\section{A metal and its oxide as an oxygen reservoir}

A metal M that coexists with its oxide MO$_x$ fixes the chemical potential of oxygen. A memory oxide in equilibrium with this pair takes over that potential, and its concentration of oxygen vacancies follows:
\begin{equation}
[\mathrm{V}]=\left(\frac{K}{4}\right)^{1/3}\exp\left(-\frac{\Delta G_{\mathrm f}}{3xRT}\right).
\label{eq:main}
\end{equation}
Here $[\mathrm V]$ is the number of vacancies per volume, $K$ is the reduction constant of the memory oxide, and $\Delta G_{\mathrm f}$ is the standard Gibbs energy of formation of MO$_x$ at the temperature $T$. The gas constant is $R$.

\subsection*{Conventions}

The quantity $\Delta G_{\mathrm f}$ is counted per mole of formula units MO$_x$, each with one metal atom. For Ta$_2$O$_5$ the formula unit is therefore TaO$_{5/2}$, with $x=5/2$. The oxygen partial pressure enters through the pure number
\begin{equation}
P=\frac{p_{\mathrm{O_2}}}{p^\circ},
\end{equation}
where the standard pressure $p^\circ$ is 100 kPa. The electron density is $n$. Since $[\mathrm V]$ and $n$ are number densities and $P$ is a pure number, $K$ has the unit of a density cubed.

\subsection*{Premises}

\begin{enumerate}
\item No voltage is applied. Temperature is uniform, the total pressure is $p^\circ$, and oxygen has reached equilibrium between the metal, its oxide and the memory oxide.
\item M and MO$_x$ have unit activity. Oxygen dissolved in M and defects in MO$_x$ are taken to leave these activities unchanged.
\item Oxygen gas is ideal.
\item The vacancies carry the charge $+2$ relative to the occupied site. They are dilute, do not interact, and are distributed at random over $N_{\mathrm O}$ equivalent oxygen sites per volume.
\item The electrons released by the vacancies occupy a parabolic conduction band and are nondegenerate.
\item The region considered is locally neutral, and its charge consists of these vacancies and electrons.
\end{enumerate}

\section{The oxygen pressure fixed by the metal}

The exchange metal reacts according to
\begin{equation}
\mathrm{M}+\frac{x}{2}\,\mathrm{O_2}\longrightarrow \mathrm{MO}_x .
\label{eq:ox}
\end{equation}
Let the reaction advance by $d\xi$ moles at fixed temperature and total pressure. The Gibbs energy then changes by
\begin{equation}
dG=\left(\mu_{\mathrm{MO}_x}-\mu_{\mathrm M}-\frac{x}{2}\,\mu_{\mathrm{O_2}}\right)d\xi .
\end{equation}
Both solids are present, so $d\xi$ can have either sign. The Gibbs energy is at its minimum if the bracket vanishes.

The unit activities give the solids their standard chemical potentials. For the ideal gas,
\begin{equation}
\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+RT\ln P .
\label{eq:gas}
\end{equation}
The standard potentials combine to the Gibbs energy of formation,
\begin{equation}
\Delta G_{\mathrm f}=\mu^\circ_{\mathrm{MO}_x}-\mu^\circ_{\mathrm M}-\frac{x}{2}\,\mu^\circ_{\mathrm{O_2}} ,
\end{equation}
and the equilibrium condition becomes
\begin{equation}
\Delta G_{\mathrm f}-\frac{x}{2}RT\ln P=0 .
\end{equation}
Solving for $P$ gives
\begin{equation}
P=\exp\left(\frac{2\Delta G_{\mathrm f}}{xRT}\right).
\label{eq:P}
\end{equation}
The amounts of M and MO$_x$ have dropped out. While both phases remain, taking up or releasing oxygen changes their amounts and leaves $P$ in place. A negative $\Delta G_{\mathrm f}$ gives $P<1$, and a more negative value of $\Delta G_{\mathrm f}/x$ gives a lower pressure.

\section{Mass action in the memory oxide}

An oxygen atom leaves its site as gas, and the two electrons of the former oxide ion stay behind:
\begin{equation}
\mathrm{O_O}\longrightarrow \mathrm{V}+2\,\mathrm{e^-}+\frac12\,\mathrm{O_2}.
\label{eq:red}
\end{equation}
The symbol $\mathrm{O_O}$ denotes an occupied oxygen site, and V the doubly charged vacancy. The chemical potential $\mu_{\mathrm V}$ is defined as the change in Gibbs energy, per mole, when an occupied site becomes such a vacancy. The occupied site is thereby already accounted for, and equilibrium requires
\begin{equation}
\mu_{\mathrm V}+2\mu_{\mathrm e}+\frac12\mu_{\mathrm{O_2}}=0 .
\label{eq:eqdef}
\end{equation}

\subsection*{Vacancies}

Let $y=[\mathrm V]/N_{\mathrm O}$ be the fraction of empty sites. Counting the arrangements and applying Stirling's formula gives the configurational entropy per mole of sites,
\begin{equation}
S=-R\left[y\ln y+(1-y)\ln(1-y)\right].
\end{equation}
Its contribution to the chemical potential is
\begin{equation}
-T\frac{dS}{dy}=RT\ln\frac{y}{1-y}.
\end{equation}
For $y\ll1$ this becomes $RT\ln y$. With a standard part $G_{\mathrm V}$ and the local electrostatic potential $\varphi$,
\begin{equation}
\mu_{\mathrm V}=G_{\mathrm V}+RT\ln\frac{[\mathrm V]}{N_{\mathrm O}}+2F\varphi ,
\label{eq:muV}
\end{equation}
where $F$ is the Faraday constant.

\subsection*{Electrons}

Let $\eta$ be the distance of the Fermi level above the conduction band edge, divided by the thermal energy. A parabolic band with effective density of states $N_{\mathrm c}$ holds the electron density
\begin{equation}
n=N_{\mathrm c}\,\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{\varepsilon}\,d\varepsilon}{1+e^{\varepsilon-\eta}} .
\label{eq:FD}
\end{equation}
For a nondegenerate gas, $e^\eta\ll1$, and the fraction $1/(1+e^{\varepsilon-\eta})$ reduces to $e^{\eta-\varepsilon}$. Since
\begin{equation}
\frac{2}{\sqrt\pi}\int_0^\infty\sqrt\varepsilon\,e^{-\varepsilon}d\varepsilon=1 ,
\end{equation}
the density is $n=N_{\mathrm c}e^\eta$. If $E_{\mathrm c}$ is the molar energy of the band edge at $\varphi=0$, the electrons have
\begin{equation}
\mu_{\mathrm e}=E_{\mathrm c}+RT\ln\frac{n}{N_{\mathrm c}}-F\varphi .
\label{eq:mue}
\end{equation}

\subsection*{The reduction constant}

Insert \eqref{eq:gas}, \eqref{eq:muV} and \eqref{eq:mue} into \eqref{eq:eqdef}. The terms $2F\varphi$ and $-2F\varphi$ cancel. With the standard Gibbs energy of reduction
\begin{equation}
\Delta G_{\mathrm v}=G_{\mathrm V}+2E_{\mathrm c}+\frac12\mu^\circ_{\mathrm{O_2}} ,
\end{equation}
the remaining terms are
\begin{equation}
\ln\frac{[\mathrm V]}{N_{\mathrm O}}+2\ln\frac{n}{N_{\mathrm c}}+\frac12\ln P=-\frac{\Delta G_{\mathrm v}}{RT}.
\end{equation}
Exponentiation yields the law of mass action:
\begin{equation}
[\mathrm V]\,n^2P^{1/2}=K,\qquad
K=N_{\mathrm O}N_{\mathrm c}^2\exp\left(-\frac{\Delta G_{\mathrm v}}{RT}\right).
\label{eq:K}
\end{equation}

\section{Neutrality gives the concentration}

Each vacancy carries two positive elementary charges and each electron one negative charge. Local neutrality therefore reads
\begin{equation}
n=2[\mathrm V].
\label{eq:neutral}
\end{equation}
Inserting this into \eqref{eq:K} gives
\begin{equation}
[\mathrm V]\,(2[\mathrm V])^2P^{1/2}=4[\mathrm V]^3P^{1/2}=K .
\end{equation}
The left side increases with $[\mathrm V]$ from zero without bound, so there is one positive solution:
\begin{equation}
[\mathrm V]=\left(\frac K4\right)^{1/3}P^{-1/6}.
\label{eq:sixth}
\end{equation}
The pressure from \eqref{eq:P} contributes
\begin{equation}
P^{-1/6}=\exp\left(-\frac16\cdot\frac{2\Delta G_{\mathrm f}}{xRT}\right)
=\exp\left(-\frac{\Delta G_{\mathrm f}}{3xRT}\right).
\end{equation}
Together these two expressions give \eqref{eq:main}. The minus sign turns a negative Gibbs energy of formation into a factor greater than one: a metal that binds oxygen more strongly imposes more vacancies.

\section{The same result without a gas}

The oxygen released in \eqref{eq:red} can be consumed by the metal. Add $1/x$ times reaction \eqref{eq:ox} to reaction \eqref{eq:red}. The half molecule of oxygen cancels:
\begin{equation}
\mathrm{O_O}+\frac1x\,\mathrm M\longrightarrow \mathrm V+2\,\mathrm{e^-}+\frac1x\,\mathrm{MO}_x .
\end{equation}
The standard Gibbs energy of this exchange is
\begin{equation}
\Delta G_{\mathrm r}=\Delta G_{\mathrm v}+\frac{\Delta G_{\mathrm f}}{x}.
\label{eq:Gr}
\end{equation}

Now consider a neutral volume of memory oxide with $v$ vacancies and $2v$ electrons per volume. Let $g(v)$ be its Gibbs energy per volume relative to the vacancy-free state, including the change in the metal and its oxide. Integrating the logarithmic terms of the chemical potentials from zero density uses
\begin{equation}
\int_0^{v}\ln\frac{v'}{N}\,dv'=v\left(\ln\frac{v}{N}-1\right).
\end{equation}
With the Avogadro constant $N_{\mathrm A}$, the result is
\begin{equation}
\frac{N_{\mathrm A}\,g(v)}{RT}=v\left[\frac{\Delta G_{\mathrm r}}{RT}
+\ln\frac{v}{N_{\mathrm O}}-1+2\ln\frac{2v}{N_{\mathrm c}}-2\right].
\label{eq:g}
\end{equation}
Its first derivative vanishes if
\begin{equation}
\frac{\Delta G_{\mathrm r}}{RT}+\ln\frac{v}{N_{\mathrm O}}+2\ln\frac{2v}{N_{\mathrm c}}=0 ,
\end{equation}
and its second derivative is $3/v>0$. The stationary point is therefore a minimum, located at
\begin{equation}
[\mathrm V]=\left(\frac{N_{\mathrm O}N_{\mathrm c}^2}{4}\right)^{1/3}
\exp\left(-\frac{\Delta G_{\mathrm r}}{3RT}\right).
\label{eq:direct}
\end{equation}
Substituting $K$ from \eqref{eq:K} and $\Delta G_{\mathrm r}$ from \eqref{eq:Gr} turns \eqref{eq:direct} into \eqref{eq:main}. The factor 3 in the exponent counts the three particles created per exchange event, one vacancy and two electrons. The factor 4 comes from the square of the electron density $2v$.

\section{Consequences for choosing an exchange metal}

\subsection*{Comparison per oxygen atom}

Place the same memory oxide in equilibrium with one of two metals, labelled 1 and 2, at the same temperature. The constant $K$ cancels in the ratio:
\begin{equation}
\frac{[\mathrm V]_1}{[\mathrm V]_2}=
\exp\left[-\frac{1}{3RT}\left(\frac{\Delta G_{\mathrm f,1}}{x_1}-\frac{\Delta G_{\mathrm f,2}}{x_2}\right)\right].
\end{equation}
The metals are thus ranked by the Gibbs energy of formation per mole of oxygen atoms. This quantity does not depend on how the formula is written. For M$_2$O$_5$ the Gibbs energy per formula unit is twice that of MO$_{5/2}$, and the number of oxygen atoms is also doubled. Combining the value for M$_2$O$_5$ with $x=5/2$ would double the exponent by mistake.

\subsection*{The parent metal as a limit}

Let the memory oxide be AO$_y$, with Gibbs energy of formation $\Delta G_{\mathrm A}$. Assume that A forms no other oxide and that no mixed compounds with M form. By \eqref{eq:P}, A and AO$_y$ coexist at $P_{\mathrm A}=\exp[2\Delta G_{\mathrm A}/(yRT)]$. At another value of $P$, decomposing AO$_y$ into A and oxygen changes the Gibbs energy by
\begin{equation}
-\Delta G_{\mathrm A}+\frac y2RT\ln P=\frac y2RT\ln\frac{P}{P_{\mathrm A}} .
\end{equation}
This is negative for $P<P_{\mathrm A}$, where the oxide is reduced to metal. A stable memory oxide therefore requires $P\ge P_{\mathrm A}$. Since $[\mathrm V]$ falls with $P$ according to \eqref{eq:sixth}, contact with the parent metal gives the largest equilibrium vacancy concentration under these premises. A pentoxide in contact with its own metal is this limiting case, with M $=$ A and $x=y=5/2$.

\subsection*{Temperature}

The reduction constant also depends on temperature, so the slope of an Arrhenius plot contains more than $\Delta G_{\mathrm f}$. Let $N_{\mathrm O}$ and the effective mass be independent of temperature. Then $N_{\mathrm c}\propto T^{3/2}$, and the prefactor in \eqref{eq:direct} is proportional to $T$. The Gibbs--Helmholtz relation defines the reaction enthalpy,
\begin{equation}
\Delta H_{\mathrm r}=\frac{d(\Delta G_{\mathrm r}/T)}{d(1/T)} ,
\end{equation}
and differentiating the logarithm of \eqref{eq:direct} gives
\begin{equation}
-R\,\frac{d\ln[\mathrm V]}{d(1/T)}=\frac{\Delta H_{\mathrm r}}{3}+RT .
\end{equation}
By \eqref{eq:Gr}, $\Delta H_{\mathrm r}$ contains the enthalpy of reducing the memory oxide as well as the enthalpy of oxidising the metal.

\section{Numerical illustration: a pentoxide on its parent metal}

Consider a model of Ta$_2$O$_5$ in contact with Ta: a film of composition MO$_{5/2}$ on its parent metal M, held at 700 K. The energies and densities in the following table are assumed, so the results belong to the model.

\begin{center}
\begin{tabular}{ll}
Quantity & Assumed value \\
\hline
$\Delta G_{\mathrm f}$ per mole of MO$_{5/2}$ & −850 kJ/mol \\
$\Delta G_{\mathrm v}$ & 440 kJ/mol \\
$N_{\mathrm O}$ & 5 × 10²² cm$^{-3}$ \\
$N_{\mathrm c}$ at the stated temperature & 10²⁰ cm$^{-3}$ \\
\end{tabular}
\end{center}

Equation \eqref{eq:P} gives a relative oxygen pressure $P$ of 1.81 × 10⁻⁵¹. By the ideal gas law this corresponds to a mean volume of 5.33 × 10²⁵ m$^3$ per molecule. The pressure thus serves as a measure of the oxygen potential, and the exchange reaction of the preceding derivation gives the same concentration without a gas.

The reduction constant from \eqref{eq:K} is 7.35 × 10²⁹ cm$^{-9}$. Hence $(K/4)^{1/3}$ is 5.69 × 10⁹ cm$^{-3}$, and the exponential factor in \eqref{eq:main} is 2.86 × 10⁸. Their product is the vacancy concentration imposed by the metal:
\begin{center}
$[\mathrm V]$ = 1.63 × 10¹⁸ cm$^{-3}$.
\end{center}
The electron density is twice this value, 3.26 × 10¹⁸ cm$^{-3}$.

The two statistical premises can be checked with these numbers. The fraction of empty oxygen sites is 3.26 × 10⁻⁵, and $n/N_{\mathrm c}$ is 0.0326. Keeping the factor $1-y$ and the full integral \eqref{eq:FD} in the equilibrium condition gives a vacancy concentration of 1.62 × 10¹⁸ cm$^{-3}$. The closed formula lies above it by 0.77 per cent.

The result responds to the assumed Gibbs energy of formation through the factor $1/(3xRT)$ in the exponent. With $K$ held fixed, making $\Delta G_{\mathrm f}$ more negative by 10 kJ/mol multiplies $[\mathrm V]$ by 1.26.

How does the vacancy concentration in this memory oxide depend on how strongly the exchange metal binds oxygen? The plot shows $[\mathrm V]$ from \eqref{eq:main} against $\Delta G_{\mathrm f}/x$ at 700 K, with $K$ held at the value found above. The concentration falls exponentially from 1.63 × 10¹⁸ cm$^{-3}$ at the parent metal towards metals that bind oxygen less strongly; to the left of the marked value the memory oxide is itself reduced to metal, and the curve no longer describes a stable film.

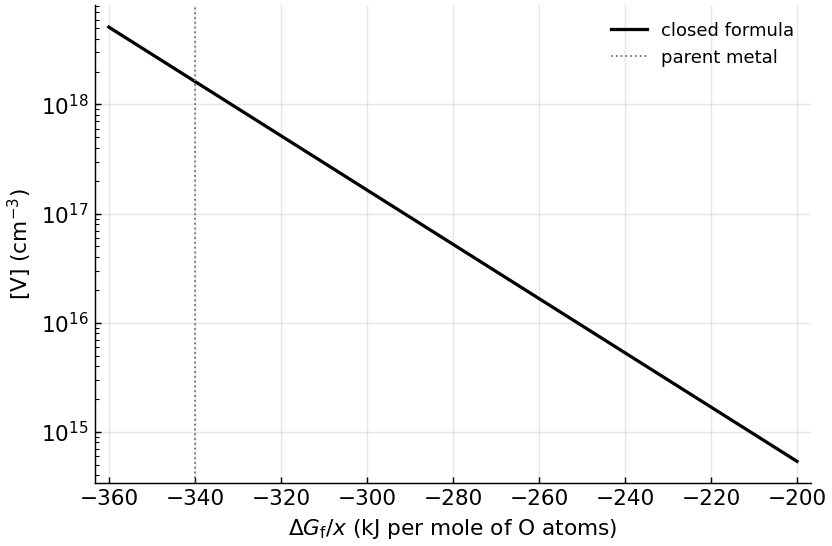

